# Resistance–charge product of a superjunction drift region

## Statement

A charge-balanced superjunction drift region of length $L$ and electron mobility $\mu$ obeys

$$R_{\mathrm{sp}}Q=\frac{L^2}{\mu}=\frac{V^2}{\mu E_y^2}. \tag{1}$$

Here $R_{\mathrm{sp}}$ is the specific on-resistance of the drift region, its resistance times the device area. The pillar depletion charge $Q$ is the charge per device area that passes through one terminal to empty the pillars of carriers. $V$ is the blocking voltage, and $E_y$ is the magnitude of the vertical field at that voltage, averaged over one pitch. Doping and pitch cancel. Counting both donors and acceptors as terminal charge gives twice this product, which is wrong.

Equation (1) rests on the following premises, with $q$ the elementary charge.

1. Stripe-shaped n and p pillars of widths $w_n$ and $w_p$ alternate along $x$ with pitch $a=w_n+w_p$. They run from the source plane $y=0$ to the drain plane $y=L$. Both planes are equipotentials, and the permittivity $\varepsilon$ is uniform.
2. The donor and acceptor densities $N_D$ and $N_A$ are uniform, fully ionized and balanced: $N_Dw_n=N_Aw_p$.
3. In the on state the n pillars connect the two terminals and carry the whole current, with constant mobility, over their full width. On-state junction depletion and the built-in voltage are neglected.
4. In the off state electrons leave through the drain and holes through the source, and no current crosses the junctions. The depletion approximation applies, and the pillars are fully depleted at the voltage $V$.

## A wrong attempt

**This attempt is wrong: it ends at $2L^2/\mu$.**

The n pillars have conductivity $q\mu N_D$ and fill the fraction $w_n/a$ of the area, so

$$R_{\mathrm{sp}}=\frac{La}{q\mu N_Dw_n}. \tag{A1}$$

Turning the device off uncovers the donors in the n pillars and the acceptors in the p pillars. The attempt argues that the terminals must supply both charges, and adds them:

$$Q_{\mathrm{wrong}}=\frac{q(N_Dw_n+N_Aw_p)L}{a}=\frac{2qN_Dw_nL}{a}. \tag{A2}$$

Multiplying, and writing $L=V/E_y$, it arrives at

$$R_{\mathrm{sp}}Q_{\mathrm{wrong}}=\frac{2L^2}{\mu}=\frac{2V^2}{\mu E_y^2}\qquad\text{(wrong)}. \tag{A3}$$

This expression has the right dimensions and is free of doping and pitch, so neither of those checks exposes the error.

## The symptom

**With the count of (A2), the supply does twice as much work as the field stores, even when charging is so slow that nothing is dissipated.**

To show this, take one pillar junction at a reverse bias $U$ that leaves the pillars partly undepleted. For this check the field is taken as purely lateral, with the pillar ends left out. The depletion depths $x_n$ and $x_p$ hold charges $+s$ and $-s$ per junction area, where

$$s=qN_Dx_n=qN_Ax_p.$$

The total depletion width is

$$d=x_n+x_p=ks,\qquad k=\frac1q\left(\frac1{N_D}+\frac1{N_A}\right).$$

By Gauss's law the field magnitude $E$ peaks at $s/\varepsilon$ on the junction and falls linearly to zero at both depletion edges. The voltage and the field energy per junction area are therefore

$$U=\int E\,dx=\frac{ks^2}{2\varepsilon},\qquad W=\int\frac{\varepsilon E^2}{2}\,dx=\frac{ks^3}{6\varepsilon}. \tag{2}$$

Let the terminal charge per junction area be $gs$, with the counting factor $g$ still open. The supply does the work

$$\int_0^s U(s')\,g\,ds'=g\,\frac{ks^3}{6\varepsilon}=gW. \tag{3}$$

Energy conservation requires $g=1$. The attempt has $g=2$, which leaves half of the work unaccounted for.

The differential capacitance per junction area shows the same fault. From (2), $dU/ds=d/\varepsilon$, so

$$g\,\frac{ds}{dU}=g\,\frac{\varepsilon}{d}.$$

With $g=2$, a depleted layer between two conducting regions would have twice the capacitance of a parallel-plate capacitor with the same gap and dielectric.

## The faulty line

**The fault is in (A2), which adds the charges on the two plates of one capacitor.**

When an electron leaves an n pillar through the drain, a hole leaves a p pillar through the source. The departure of that hole is the arrival of an electron from the source lead. One electron has thus moved through the external circuit from drain to source. A charge of magnitude $q$ has passed each cross-section of the circuit, and one donor and one acceptor have been uncovered together.

The sum in (A2) counts the uncovered dopants correctly. As a terminal charge, it counts the same current twice, once in each lead.

## The mended derivation

**The pillar charge is the donor charge alone, or equally the magnitude of the acceptor charge, and this gives (1).**

*Resistance.* An on-state voltage $V_{\mathrm{on}}$ across the drift region gives the electrons the drift speed $\mu V_{\mathrm{on}}/L$. The current per device area is

$$J=qN_D\,\frac{w_n}{a}\,\frac{\mu V_{\mathrm{on}}}{L},$$

and $R_{\mathrm{sp}}=V_{\mathrm{on}}/J$ reproduces (A1).

*Charge.* Enclose the n pillars and the drain contact in a surface that excludes the p pillars and the source. By premise 4, off-state current crosses this surface through the drain lead and nowhere else. The charge delivered by that lead equals the change in the enclosed charge. The n pillars start neutral and end with their donors uncovered, so they contribute

$$Q=\frac{qN_Dw_nL}{a}. \tag{4}$$

The acceptors lie outside the surface. Their charge $-Q$ belongs to the source side.

*Product.* Multiplying (A1) by (4) gives

$$R_{\mathrm{sp}}Q=\frac{La}{q\mu N_Dw_n}\cdot\frac{qN_Dw_nL}{a}=\frac{L^2}{\mu}. \tag{5}$$

The cancellation occurs because the electrons that carry the on-state current are the ones removed at turn-off. Their transit time is $\tau=L^2/(\mu V_{\mathrm{on}})$, so $J=Q/\tau$ and $R_{\mathrm{sp}}Q=V_{\mathrm{on}}\tau$.

*Field form.* Average Gauss's law over one pitch of the fully depleted region. The derivative of the lateral field averages to zero by periodicity, and the space charge averages to zero by premise 2. The averaged vertical field is therefore independent of $y$. Its magnitude integrates over the length to the applied voltage, so $V=E_yL$. Substituting $L=V/E_y$ in (5) completes the proof of (1).

*Total terminal charge.* The averaged field also requires a surface charge $\varepsilon E_y$ per area on the drain plane, which lies inside the enclosing surface. The total charge per area delivered between zero bias and $V$ is then $Q_T=Q+\varepsilon E_y$, and

$$R_{\mathrm{sp}}Q_T=\frac{L^2}{\mu}\left(1+\frac{\varepsilon E_y}{Q}\right). \tag{6}$$

The second term depends on $N_Dw_n/a$ through $Q$. The cancellation of doping in (1) is thus a property of the pillar part of the charge.

## Size of the error

**The slip doubles the product (1) for every doping and pitch, an excess of $L^2/\mu$.**

Take a silicon superjunction with $V$ = 650 V and $L$ = 40 µm, so that $E_y$ = 162.5 kV/cm. The static dielectric constant is 11.7 (compiled value, Ioffe Institute). The assumed model parameters are a mobility of 1200 cm²/(V s), equal dopings of 4.0 × 10¹⁵ cm⁻³ and equal pillar widths of 3 µm. The results below belong to this model.

The surface charge on the drain plane is $\varepsilon E_y$ = 0.168 µC/cm² and is included once in both values of $Q_T$.

| Quantity | Mended | Wrong count |
|---|---|---|
| $R_{\mathrm{sp}}$ (Ω cm²) | 0.0104 | 0.0104 |
| Pillar charge $Q$ (µC/cm²) | 1.28 | 2.56 |
| $R_{\mathrm{sp}}Q$ (Ω nC) | 13.3 | 26.7 |
| Total charge $Q_T$ (µC/cm²) | 1.45 | 2.73 |
| $R_{\mathrm{sp}}Q_T$ (Ω nC) | 15.1 | 28.4 |

The total terminal charge is overstated by the fraction $Q/(Q+\varepsilon E_y)$, here 88.4 %.

Device area cancels from the product. A device sized for a drift resistance of 0.1 Ω therefore has a pillar charge of 133 nC, where the wrong count gives 267 nC.

Doubling both dopings and halving both widths lowers $R_{\mathrm{sp}}$ to 0.00520 Ω cm² and raises $Q$ to 2.56 µC/cm². The product stays at 13.3 Ω nC, and the wrong count again doubles it.

The product $R_{\mathrm{sp}}Q$ stays flat as the doping changes, at $L^2/\mu$ = 13.3 Ω nC with the mended count and at twice that with the wrong one. The plot varies $N_D=N_A$ at fixed $V$ = 650 V, $L$ = 40 µm, $\mu$ = 1200 cm²/(V s) and pillar widths of 3 µm. With either count, the total product $R_{\mathrm{sp}}Q_T$ lies above the flat line and falls toward it as the doping rises, because the surface charge $\varepsilon E_y$ in (6) becomes a smaller share of the terminal charge.

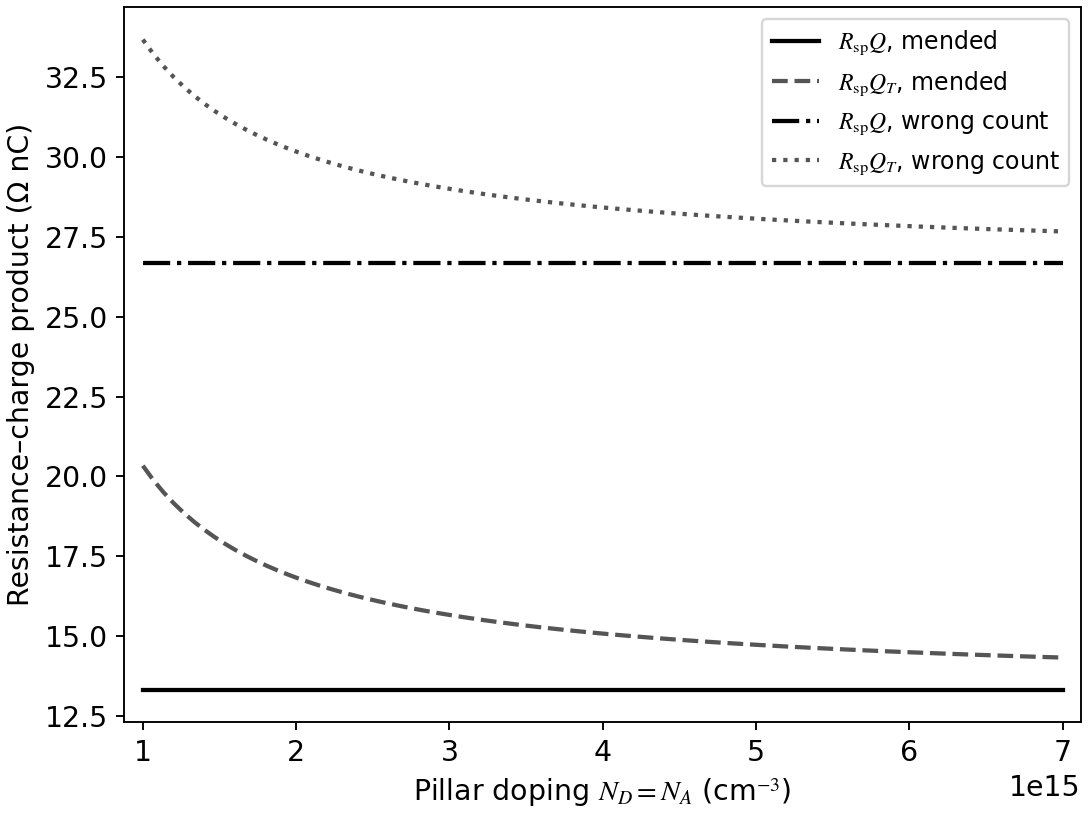

